\section*{Peierls dimerisation of a half-filled chain and its response to changes of the wire}

\subsection*{Model}

A monatomic metal wire is modelled as a ring of $N$ atoms, with $N$ even and $N\to\infty$, at a fixed mean spacing $a$. Each atom carries one electron and one $s$ orbital of on-site energy zero, and the orbitals are orthonormal. The electrons do not interact, the levels are spin degenerate, the temperature is zero, and the nuclei are classical and at rest. A nearest-neighbour bond of length $d$ has the Hamiltonian matrix element $-[t-\alpha(d-a)]$ and the repulsive energy $-f(d-a)+\frac12\kappa(d-a)^2$, with $t$, $\alpha$ and $\kappa$ positive.

The displacements considered are $u_n=(-1)^n u$ with $u\ge0$. Bond lengths then alternate as $a\mp2u$ and hoppings as $t(1\pm z)$. The dimerisation $z$ and the coupling $\lambda$ are
\begin{equation}
z=\frac{2\alpha u}{t},\qquad \lambda=\frac{4\alpha^2}{\pi\kappa t},
\label{eq:def}
\end{equation}
and we take $z<1$ and $\lambda<4/\pi$. The complete elliptic integrals $K(m)$ and $E(m)$ are written with the parameter $m$, the square of the modulus.

\subsection*{Statement}

\textbf{Band energy.} The gap is $4tz$, and the band energy per atom is
\begin{equation}
e_b=-\frac{4t}{\pi}E(1-z^2)
=-\frac{4t}{\pi}\left[1+\frac{z^2}{2}\left(\ln\frac4z-\frac12\right)+O(z^4\ln z)\right].
\label{eq:band}
\end{equation}

\textbf{Instability.} With $e$ the total energy per atom, the zone-boundary force constant $\Phi=d^2e/du^2$ diverges to $-\infty$ as $z\to0$:
\begin{equation}
\Phi\simeq4\kappa\left[1-\lambda\left(\ln\frac4z-2\right)\right].
\label{eq:phi}
\end{equation}

\textbf{Equilibrium.} The energy has a single minimum, at the root $z_0>0$ of
\begin{equation}
D(z_0)=\frac1\lambda,\qquad D(z)=\frac{K(1-z^2)-E(1-z^2)}{1-z^2}.
\label{eq:gapeq}
\end{equation}
The equilibrium gap is $E_g=4tz_0=8\alpha u_0$, and for $\lambda\to0$
\begin{equation}
z_0\simeq4\exp\left(-1-\frac1\lambda\right),\qquad
E_g\simeq16\,t\exp\left(-1-\frac1\lambda\right).
\label{eq:weak}
\end{equation}

\textbf{Response.} Small changes of the parameters shift the gap by
\begin{equation}
d\ln E_g=G\,(2\,d\ln\alpha-d\ln\kappa)-(G-1)\,d\ln t,
\label{eq:resp}
\end{equation}
where the gain $G=d\ln z_0/d\ln\lambda$ exceeds 1, and $G\simeq1/\lambda$ for $\lambda\to0$.

\subsection*{Proof}

The cell of length $2a$ holds two atoms. With $\theta=ka$ and $|\theta|\le\pi/2$, the two-by-two Bloch Hamiltonian has zero diagonal and the off-diagonal element $-t[(1+z)e^{i\theta}+(1-z)e^{-i\theta}]$. Its eigenvalues are
\begin{equation}
\varepsilon_\pm=\pm2t\rho,\qquad \rho=\sqrt{\cos^2\theta+z^2\sin^2\theta}.
\end{equation}
The bands are closest at $\theta=\pi/2$, where they are $4tz$ apart. The electrons fill the lower band, so
\begin{equation}
e_b=-2\int_{-\pi/2}^{\pi/2}\frac{d\theta}{2\pi}\,2t\rho
=-\frac{4t}{\pi}\int_0^{\pi/2}\sqrt{1-(1-z^2)\sin^2\theta}\;d\theta ,
\end{equation}
which is the closed form in \eqref{eq:band}.

Since $K(1-z^2)$ is the integral of $1/\rho$ over the same quarter period, the function $D$ and its logarithmic slope $S$ are
\begin{equation}
D=\int_0^{\pi/2}\frac{\sin^2\theta}{\rho}\,d\theta,\qquad
S=-z\frac{dD}{dz}=z^2\int_0^{\pi/2}\frac{\sin^4\theta}{\rho^3}\,d\theta .
\label{eq:DS}
\end{equation}
Differentiation under the integral gives $dE(1-z^2)/dz=zD$. The standard series of $K$ and $E$ about $m=1$, which may be differentiated term by term, give
\begin{equation}
D=\ln\frac4z-1+O(z^2\ln z),\qquad S=1+O(z^2\ln z).
\label{eq:small}
\end{equation}
Integrating $zD$ from $z=0$, where $E=1$, yields the expansion in \eqref{eq:band}.

The terms in $f$ cancel between short and long bonds. The repulsion therefore adds $2\kappa u^2=2tz^2/(\pi\lambda)$ per atom, and
\begin{equation}
\frac{de}{dz}=\frac{4t}{\pi}\,z\left(\frac1\lambda-D\right),\qquad
\Phi=4\kappa\,[1-\lambda(D-S)].
\label{eq:deriv}
\end{equation}
Inserting \eqref{eq:small} gives \eqref{eq:phi}, so no finite $\kappa$ stabilises the uniform chain. Because $S>0$, the function $D$ falls monotonically from $+\infty$ at $z=0$ to $\pi/4$ at $z=1$. For $\lambda<4/\pi$ the slope $de/dz$ thus changes sign once, from negative to positive. This proves \eqref{eq:gapeq}, and \eqref{eq:small} turns it into \eqref{eq:weak}.

Differentiating \eqref{eq:gapeq} gives $S\,d\ln z_0=\lambda^{-1}d\ln\lambda$, hence
\begin{equation}
G=\frac{1}{\lambda S(z_0)}=\frac{D(z_0)}{S(z_0)}.
\label{eq:gain}
\end{equation}
The inequality $z^2\sin^2\theta<\rho^2$ for $\theta<\pi/2$ makes $S<D$ in \eqref{eq:DS}, so $G>1$. For $\lambda\to0$, $S\to1$ and $G\simeq1/\lambda$. With $E_g=4tz_0$ and $d\ln\lambda=2\,d\ln\alpha-d\ln\kappa-d\ln t$, equation \eqref{eq:resp} follows. At the minimum, \eqref{eq:deriv} gives the positive force constant $\Phi=4\kappa/G$.

\subsection*{Five changes: reasoning}

How do the gap and the displacement respond when the wire is altered? Primes mark the altered wire. The signs follow from \eqref{eq:resp}, and the sizes at weak coupling from \eqref{eq:weak}:
\begin{equation}
\frac{E_g'}{E_g}\simeq\frac{t'}{t}\exp\left(\frac1\lambda-\frac1{\lambda'}\right).
\label{eq:ratio}
\end{equation}
In cases A to D the displacement follows from $u_0'/u_0=(\alpha/\alpha')\,E_g'/E_g$, and $s$ is a positive fraction.

\textbf{A. Stiffer bonds, $\kappa'=(1+s)\kappa$.} A given distortion costs more and gains the same band energy. Gap and displacement both fall, by the factor $\exp(-s/\lambda)$.

\textbf{B. Steeper hopping, $\alpha'=(1+s)\alpha$.} The coupling grows by $(1+s)^2$, so the gap rises by the factor $\exp\{[1-(1+s)^{-2}]/\lambda\}$. The displacement rises too, since $d\ln u_0/d\ln\alpha=G+(G-1)>0$.

\textbf{C. Stretching, $a'=(1+\eta)a$ with $\eta>0$.} Re-expanding the same bond laws about $a'$ leaves $\alpha$ and $\kappa$ unchanged, alters $f$, which cancels, and gives $t'=(1-x)t$ with $x=\alpha a\eta/t$. The smaller $t$ lowers the prefactor of the gap but raises $\lambda$. Since $G>1$, the second effect wins: the spectrum narrows while the gap widens, by the factor $(1-x)\exp(x/\lambda)$.

\textbf{D. Common scaling of $t$, $\alpha$ and $\kappa$ by $1+s$.} The coupling is unchanged, and so are $z_0$ and $u_0$. The gap grows by the factor $1+s$.

\textbf{E. Alternating on-site energies $(-1)^nV$, independent of $u$.} With $v=V/2t$ the bands become $\pm2t\sqrt{\rho^2+v^2}$, and
\begin{equation}
\rho^2+v^2=(1+v^2)(\cos^2\theta+w^2\sin^2\theta),\qquad
w^2=\frac{z^2+v^2}{1+v^2}.
\end{equation}
A minimum with $z>0$ then satisfies
\begin{equation}
D(w)=\frac{\sqrt{1+v^2}}{\lambda},\qquad
E_g'=4t\sqrt{1+v^2}\,w=4t\sqrt{z^2+v^2}.
\label{eq:stag}
\end{equation}
These are the equations for the gap of the original chain with $t'=t\sqrt{1+v^2}$. By \eqref{eq:resp} the gap falls, to order $v^2$ by the fraction $(G-1)v^2/2$, although the same potential would open a gap in a rigid uniform chain. The dimerisation gives way to the potential:
\begin{equation}
\frac{u_0'}{u_0}=\sqrt{\left(\frac{E_g'}{E_g}\right)^2-\left(\frac{2|V|}{E_g}\right)^2}
\simeq\sqrt{1-\left(\frac{2|V|}{E_g}\right)^2}.
\label{eq:ustag}
\end{equation}
The last form holds for $Gv^2\ll1-(2|V|/E_g)^2$. By the first form the dimerisation vanishes where $2|V|=E_g'$, that is at $V_c\simeq E_g/2$ if $Gv^2\ll1$ there.

\subsection*{Five changes: calculation}

The model wire has the assumed parameters $t=2.0$ eV, $\alpha=1.5$ eV/\AA, $\kappa=5.0$ eV/\AA$^2$ and $a=2.5$ \AA; all results below belong to this model. The coupling is $\lambda=0.286$. Solving \eqref{eq:gapeq} gives $z_0=0.0451$, $u_0=0.0300$ \AA\ and $E_g=360.6$ meV, against $358.8$ meV from \eqref{eq:weak}. The gain \eqref{eq:gain} is $G=3.52$, against $1/\lambda=3.49$.

As the coupling $\lambda$ grows at fixed $t=2.0$ eV, the gap $E_g$, plotted on a logarithmic axis, rises steeply at first and then more slowly, so its relative response to a change of $\lambda$ is largest at weak coupling. The form \eqref{eq:weak} closely follows the full solution of \eqref{eq:gapeq} up to and somewhat beyond the model wire, marked at $\lambda=0.286$. It falls visibly below the full solution at stronger coupling, where $z_0$ is no longer small.

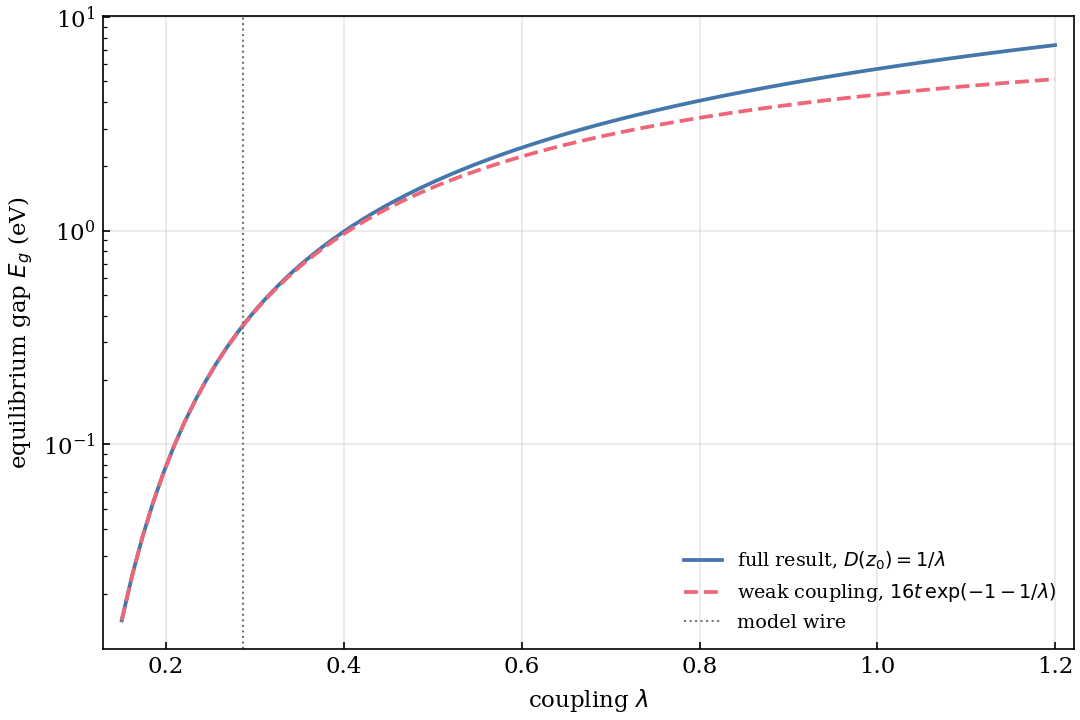

We apply $s=10\,\%$, $\eta=2.0\,\%$ (so that $x=0.0375$) and $V=0.1$ eV. The predicted columns use \eqref{eq:ratio} and, for the displacement in case E, the last form of \eqref{eq:ustag}. The calculated columns come from solving \eqref{eq:gapeq} or \eqref{eq:stag} for each altered wire.

\begin{center}
\begin{tabular}{lrrrr}
\hline
 & \multicolumn{2}{c}{change of $E_g$ (\%)} & \multicolumn{2}{c}{change of $u_0$ (\%)}\\
Case & predicted & calculated & predicted & calculated\\
\hline
A. Stiffer bonds & $-29.5$ & $-29.6$ & $-29.5$ & $-29.6$\\
B. Steeper hopping & $+83.3$ & $+84.8$ & $+66.6$ & $+68.0$\\
C. Stretching & $+9.7$ & $+9.8$ & $+9.7$ & $+9.8$\\
D. Common scaling & $+10.0$ & $+10.0$ & $0$ & $0$\\
E. Alternating potential & $-0.078$ & $-0.079$ & $-16.8$ & $-16.9$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and every predicted ratio $E_g'/E_g$ and $u_0'/u_0$ lies within 1 percent of the calculated one. For the same fraction $s$, cases A and B, which change the exponent $1/\lambda$, move the gap further than case D, which changes the prefactor. Setting $z=0$ in \eqref{eq:stag} gives $V_c=179.8$ meV, against the predicted $E_g/2=180.3$ meV. Above $V_c$ the bonds of the model wire are equal and its gap is $2|V|$.